# Shift vector and shift current of a warped surface state: a problem with margin comments

## Problem

Linearly polarised light falls at normal incidence on a Bi2Te3 surface whose normal is the $c$ axis. The surface state is modelled by

$$H(\mathbf k)=\mathbf d(\mathbf k)\cdot\boldsymbol\sigma,\qquad \mathbf d=\big(-\beta k_y,\ \beta k_x,\ \lambda(k_x^3-3k_xk_y^2)\big),$$

with the assumed parameters $\beta$ = 2.5 eV Å and $\lambda$ = 250 eV Å³. The coefficient $\beta$ is $\hbar$ times the Dirac velocity, and $\lambda$ is the hexagonal warping. The $y$ axis lies in a mirror plane of the model.

**Data**

- Photon energy: $\hbar\omega$ = 0.12 eV.
- Intensity in vacuum: $I_0$ = 100 W/cm².
- Width of the illuminated strip, measured across the current: 2 mm.
- Compiled values for Bi2Te3: lattice constant $a$ = 4.386 Å (Luo 2012), band gap 0.17 eV (Park 2016), high-frequency dielectric constant perpendicular to $c$, $\varepsilon_\perp$ = 85 (Onishi 2024).

**Premises**

- The lower surface band is full and the upper one is empty.
- The photon energy lies below the compiled band gap. The bulk enters through $\varepsilon_\perp$ alone, taken as real at $\hbar\omega$.
- The substrate is thick enough to return no wave from its back, and the response of the surface sheet to the field is left out of the boundary condition.

**Find**

1. the shift vector for light polarised along $y$, in units of $a$;
2. the direct current per width, and the current in the strip;
3. the direction of the current for any direction of polarisation;
4. the change of the current when the warping of the energy contour is kept.

## Solution

### Comment 1: which sign the shift vector has

The electron charge is $-e$ with $e>0$. The labels $c$ and $v$ denote the upper and lower band, and $\Delta(\mathbf k)=2|\mathbf d|$ is their separation. The unit vector $\mathbf b$ gives the polarisation, and $\partial_b=\mathbf b\cdot\nabla_{\mathbf k}$. Define

$$r^b_{cv}=i\langle c|\partial_b v\rangle,\qquad \mathcal A^a_n=i\langle n|\partial_a n\rangle,$$

$$R^a=\mathcal A^a_c-\mathcal A^a_v-\partial_a\arg r^b_{cv}.$$

Under $|c\rangle\to e^{i\alpha}|c\rangle$ the connection $\mathcal A_c^a$ changes by $-\partial_a\alpha$, and $\arg r^b_{cv}$ changes by $-\alpha$. The two changes cancel in $R^a$. A phase change of $|v\rangle$ cancels in the same way. Neither the phase derivative nor the difference of connections has this property by itself.

With this sign, $R^a$ is the displacement of the electron when it goes from $v$ to $c$; Comment 2 shows this. Writing the phase of $r^b_{vc}=(r^b_{cv})^*$ instead turns the last term into $+\partial_a\arg r^b_{vc}$ and leaves $R^a$ as it is.

Where $r^b_{cv}=0$ its phase is undefined. The product $|r^b_{cv}|^2R^a$ is what the current needs, and Comment 3 gives it in a form without phases.

### Comment 2: where the current formula comes from

The field is $\mathcal E(t)=E_0\cos\omega t$ along $\mathbf b$, and the energy of an electron in it is $+e\mathcal E x^b$. Split the position operator into an interband part $x_e$, with elements $r_{nm}$ for $n\ne m$, and an intraband part $x_i^a=i\partial_a+\mathcal A^a_n$. For a matrix $O(\mathbf k)$,

$$[x_i^a,O]_{nm}=i\,O_{nm;a},\qquad O_{nm;a}=\partial_aO_{nm}-i(\mathcal A^a_n-\mathcal A^a_m)O_{nm}.$$

The current is $-e$ times the rate of change of $\langle x_i+x_e\rangle$. The mean $\langle x_e\rangle$ stays bounded in the steady state, so its rate of change averages to zero over time. The equation of motion of $x_i$ gives three velocities:

- **The band velocity** $\partial_aE_n/\hbar$. It is odd in $\mathbf k$. The populations created by linearly polarised light depend on $|r^b_{cv}|^2$ and $\Delta$, which are even in $\mathbf k$ because $\mathbf d(-\mathbf k)=-\mathbf d(\mathbf k)$. The sum over $\mathbf k$ is zero.
- **The anomalous velocity** from $[x_i^b,x_i^a]$. It multiplies $\mathcal E$ by a band population. Populations of a full and an empty band have no first-order change, and the zeroth order averages to zero with $\mathcal E$.
- **The interband term** $(e\mathcal E/\hbar)\,r^b_{nm;a}$. This one remains.

To first order in the field the resonant part of the density matrix is

$$\rho_{cv}=\frac{eE_0}{2}\,\frac{r^b_{cv}\,e^{-i\omega t}}{\hbar\omega-\Delta+i0}.$$

Insert it and average over time:

$$J^a=-\frac{e^3E_0^2}{2\hbar}\int\!\frac{d^2k}{(2\pi)^2}\,\mathrm{Re}\,\frac{r^b_{vc;a}\,r^b_{cv}}{\hbar\omega-\Delta+i0}.$$

The numerator follows from the definition of $R^a$:

$$r^b_{vc;a}\,r^b_{cv}=\tfrac12\partial_a|r^b_{cv}|^2+i\,|r^b_{cv}|^2R^a.$$

Its real part is odd in $\mathbf k$, so the principal value integrates to zero. The counter-rotating part of $\rho_{cv}$ has a real denominator and vanishes for the same reason. The imaginary part meets $-i\pi\delta(\hbar\omega-\Delta)$, which leaves

$$\boxed{J^a=-\frac{\pi e^3E_0^2}{2\hbar}\int\!\frac{d^2k}{(2\pi)^2}\,|r^b_{cv}|^2R^a\,\delta(\Delta-\hbar\omega)}\tag{1}$$

The golden-rule rate of the transition at $\mathbf k$ is $(\pi e^2E_0^2/2\hbar)\,|r^b_{cv}|^2\,\delta(\Delta-\hbar\omega)$. Equation (1) is therefore charge $-e$, times rate, times $R^a$. This confirms the reading of $R^a$ as an electron displacement.

Two conventions sit in the prefactor. $E_0$ is the peak amplitude of the real field. There is no factor 2 for spin, because the two components of $H$ already contain it.

**Units.** The integral has the unit m³ · m⁻² · J⁻¹ = m/J. The factor $e^3E_0^2/\hbar$ has the unit A J/m². The product is A/m, a current per width.

### Comment 3: how the phase derivative disappears

Write $h^b=\partial_bH$ and $h^{ab}=\partial_a\partial_bH$. Differentiating $H|v\rangle=E_v|v\rangle$ and projecting on $\langle c|$ gives $r^b_{cv}=-ih^b_{cv}/\Delta$. The covariant derivative of $h^b_{cv}$ acts on the operator and on both states:

$$(h^b_{cv})_{;a}=h^{ab}_{cv}-i\,r^a_{cv}\,(h^b_{cc}-h^b_{vv}),\qquad h^b_{cc}-h^b_{vv}=\partial_b\Delta.$$

Hence

$$r^b_{cv;a}=-\frac{i\,h^{ab}_{cv}}{\Delta}-\frac{r^a_{cv}\,\partial_b\Delta+r^b_{cv}\,\partial_a\Delta}{\Delta}.$$

Multiply by $r^b_{vc}=ih^b_{vc}/\Delta$ and use $|r^b_{cv}|^2R^a=-\mathrm{Im}(r^b_{vc}r^b_{cv;a})$. The last term is real after the multiplication and drops out:

$$|r^b_{cv}|^2R^a=-\frac{\mathrm{Im}(h^b_{vc}h^{ab}_{cv})}{\Delta^2}+\frac{\partial_b\Delta}{\Delta^3}\,\mathrm{Im}(h^b_{vc}h^a_{cv}).$$

This is the two-band sum rule. For constant vectors $\mathbf A$ and $\mathbf B$, and $\mathbf n=\mathbf d/|\mathbf d|$,

$$\mathrm{Im}\,\langle v|\mathbf A\cdot\boldsymbol\sigma|c\rangle\langle c|\mathbf B\cdot\boldsymbol\sigma|v\rangle=-\mathbf n\cdot(\mathbf A\times\mathbf B).$$

To see the sign, put $\mathbf n$ along $z$, so that $c$ is spin up and $v$ is spin down. The product is then $(A_x+iA_y)(B_x-iB_y)$, with imaginary part $A_yB_x-A_xB_y$. The sum rule becomes

$$|r^b_{cv}|^2R^a=\frac{1}{4|\mathbf d|^3}\Big[\mathbf d\cdot(\partial_b\mathbf d\times\partial_a\partial_b\mathbf d)-\frac{\partial_b|\mathbf d|}{|\mathbf d|}\,\mathbf d\cdot(\partial_b\mathbf d\times\partial_a\mathbf d)\Big].\tag{2}$$

Adding a term $Dk^2$ times the unit matrix to $H$ changes neither the eigenvectors nor $\Delta$. With the same occupations, (2) and (1) keep their values. A second derivative of $H$ contributes through its interband element, and the unit matrix has none.

### Comment 4: what "a linear model gives zero" means

Set $\lambda=0$ and allow a constant mass $M$ in $d_z$. Then $\partial_a\partial_b\mathbf d=0$, and the first term of (2) vanishes. For $a=b$ the second term vanishes as well, at each $\mathbf k$.

For $\mathbf b$ along $y$ and $a=x$ the second term survives:

$$|r^y_{cv}|^2R^x=\frac{M\beta^4k_y}{4|\mathbf d|^5}.$$

The shift is thus not zero point by point. It is odd in $k_y$, while the energy contour of the isotropic model is a circle, so the integral in (1) is zero. Here $\Delta$ and $|r^b_{cv}|^2$ are again even in $\mathbf k$, as the derivation of (1) requires. For $M=0$ even the local value vanishes.

### Comment 5: the shift vector of the warped model

Take $a=b=y$. The second term of (2) contains $\partial_y\mathbf d\times\partial_y\mathbf d=0$. The derivatives needed are

$$\partial_y\mathbf d=(-\beta,\,0,\,-6\lambda k_xk_y),\qquad \partial_y^2\mathbf d=(0,\,0,\,-6\lambda k_x).$$

Their cross product is $(0,-6\beta\lambda k_x,0)$, so

$$|r^y_{cv}|^2R^y=-\frac{3\lambda\beta^2k_x^2}{2|\mathbf d|^3}.\tag{3}$$

This has one sign over the whole plane. The warping energy itself changes sign six times around the contour, but what enters (3) is its second derivative multiplied by $d_y=\beta k_x$, and that product is even in $k_x$.

To first order in $\lambda$, replace $|\mathbf d|$ by $\beta k$. With $\varphi$ the angle of $\mathbf k$ from the $x$ axis, $|r^y_{cv}|^2=\cos^2\varphi/(4k^2)$. Dividing (3) by this gives, for $k_x\neq0$,

$$R^y=-\frac{6\lambda k}{\beta}=-\frac{3\lambda\hbar\omega}{\beta^2},$$

where resonance fixes $k=\hbar\omega/(2\beta)$. The angle has cancelled: to this order each transition on the contour shifts the electron by the same length.

**Numbers.** The contour radius is $k$ = 0.0240 Å⁻¹. The shift is

$$R^y=-3\times\lambda\ [\text{eV Å}^3]\times\hbar\omega\ [\text{eV}]\,/\,\beta^2\ [\text{eV}^2\,\text{Å}^2],$$

which gives $R^y$ = −14.4 Å. Its magnitude is 3.28 lattice constants $a$. Electrons move towards $-y$, so the current flows towards $+y$ for $\lambda>0$.

### Comment 6: the integral over the contour

With (3) to first order in $\lambda$, the integral in (1) is

$$-\frac{1}{4\pi^2}\int_0^{2\pi}\!d\varphi\int_0^\infty\!k\,dk\,\frac{3\lambda\cos^2\varphi}{2\beta k}\,\delta(2\beta k-\hbar\omega)=-\frac{3\lambda}{16\pi\beta^2}.$$

The delta function contributes $1/(2\beta)$, because its argument is an energy and the integration variable is $k$. Equation (1) becomes

$$\boxed{J^y=\frac{3e^3\lambda E_0^2}{32\,\hbar\,\beta^2}}\tag{4}$$

The photon energy has dropped out at fixed $E_0$. A count of photons shows why. The golden-rule rate per area is

$$W=\frac{e^2E_0^2}{32\,\hbar\,(\hbar\omega)},$$

which falls as $1/\omega$, whereas $R^y$ grows as $\omega$. The product $-eWR^y$ reproduces (4).

### Comment 7: which field belongs in the formula

$E_0$ is the field at the surface, not the field of the incoming wave. In vacuum $I_0=\tfrac12\varepsilon_0cE_i^2$, so

$$E_i=\sqrt{2I_0/(\varepsilon_0c)},$$

which is 274 V/cm. The tangential field is continuous across the surface. For a nonmagnetic substrate with refractive index $n_r=\sqrt{\varepsilon_\perp}$ = 9.22, the Fresnel result at normal incidence is

$$E_0=\frac{2E_i}{1+n_r},$$

which is 53.7 V/cm. The constant perpendicular to $c$ is the right one, since the field lies in the surface plane. Using $E_i$ in (4) would overstate the current by the factor $(1+n_r)^2/4$ = 26.1.

**Numbers.** Group (4) as $J^y=\tfrac{3}{32}\,(e/\hbar)\,(eE_0)^2\,(\lambda/\beta^2)$:

| Factor | Value | Unit |
|---|---|---|
| $e/\hbar$ | 2.43 × 10⁻⁴ | A/eV |
| $eE_0$ | 5.37 × 10⁻⁷ | eV/Å |
| $\lambda/\beta^2$ | 40.0 | Å/eV |

The units multiply to (A/eV)(eV²/Å²)(Å/eV) = A/Å. After conversion to metres, $J^y$ = 2.63 × 10⁻⁶ A/m. The strip carries 5.27 × 10⁻⁹ A.

### Comment 8: turning the polarisation

Let $\mathbf b=(\cos\theta,\sin\theta)$. Equation (2) holds for this $\mathbf b$ and for $a=x$ or $a=y$. To first order in $\lambda$, the mean of its square bracket over $\varphi$ is

$$3\lambda\beta^2k^2\sin2\theta\ \ (a=x),\qquad 3\lambda\beta^2k^2\cos2\theta\ \ (a=y).$$

The second term of (2) is proportional to $\cos3\varphi$ times the first harmonic $\cos(\varphi-\theta)$ and averages to zero. With (1),

$$\mathbf J=-\frac{3e^3\lambda E_0^2}{32\,\hbar\,\beta^2}\,(\sin2\theta,\ \cos2\theta).\tag{5}$$

For $\theta=\pi/2$ this returns (4). For light along $x$ the current reverses. At $\theta=3\pi/4$ it points along $+x$. The magnitude does not depend on $\theta$, and the current turns by $-2\theta$ when the polarisation turns by $\theta$. Averaged over $\theta$, as for unpolarised light, (5) gives zero.

### Comment 9: keeping the warping of the contour

Equation (3) holds to all orders in $\lambda$; the first-order step was $|\mathbf d|\to\beta k$. Without that step, let $\epsilon=\hbar\omega/2$ and

$$w=\frac{\lambda\epsilon^2}{\beta^3},\qquad s=w\cos3\varphi,\qquad u=\Big(\frac{\beta k}{\epsilon}\Big)^2.$$

The resonance condition $|\mathbf d|=\epsilon$ reads $s^2u^3+u=1$. Its real root is

$$u=\frac{2}{\sqrt3\,s}\sinh\!\Big[\tfrac13\,\mathrm{arsinh}\Big(\frac{3\sqrt3\,s}{2}\Big)\Big].$$

The delta function now gives $1/(2\,\partial_k|\mathbf d|)$ with $\partial_k|\mathbf d|=(\beta^2k+3\lambda^2k^5\cos^23\varphi)/\epsilon$. The contour repeats under $\varphi\to\varphi+\pi/3$, so $\cos^2\varphi$ may be replaced by its mean $\tfrac12$. The current (4) is multiplied by

$$F=\frac{1}{2\pi}\int_0^{2\pi}\frac{u\,d\varphi}{1+3s^2u^2}.$$

For small $w$, $u\approx1-s^2$, and the integrand is $1-4s^2$. Since $\cos^23\varphi$ has the mean $\tfrac12$, $F\approx1-2w^2$.

**Numbers.** Here $w$ = 0.0576, and the integral gives $F$ = 0.99345. The current per width becomes 2.62 × 10⁻⁶ A/m, lower than (4) by 0.66 percent. The correction is of second order because reversing the sign of $\lambda$ leaves the contour unchanged.

The factor $F$ falls ever more steeply below 1 as the photon energy rises. It is plotted for light along $y$, together with its small-$w$ form $1-2w^2$, at fixed $\beta$ = 2.5 eV Å and $\lambda$ = 250 eV Å³. The small-$w$ form follows $F$ closely at the given photon energy and drops slightly below it towards the upper end of the range.

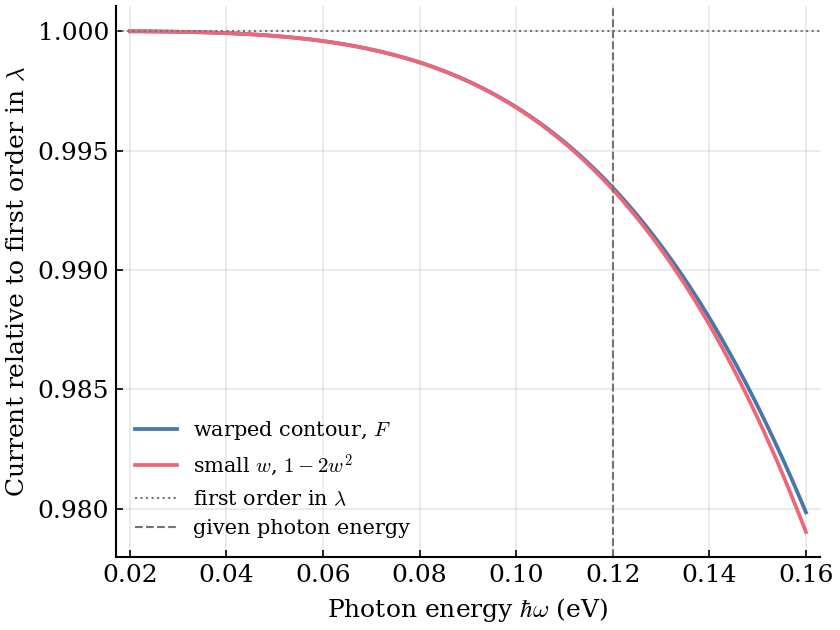

## Answers for the model surface

1. $R^y$ = −14.4 Å, or 3.28 lattice constants towards $-y$, to first order in $\lambda$.
2. $J^y$ = 2.63 × 10⁻⁶ A/m towards $+y$, to first order in $\lambda$, and 5.27 × 10⁻⁹ A in the strip.
3. The direction follows $-(\sin2\theta,\cos2\theta)$.
4. The warped contour multiplies the current for light along $y$ by $F$ = 0.99345.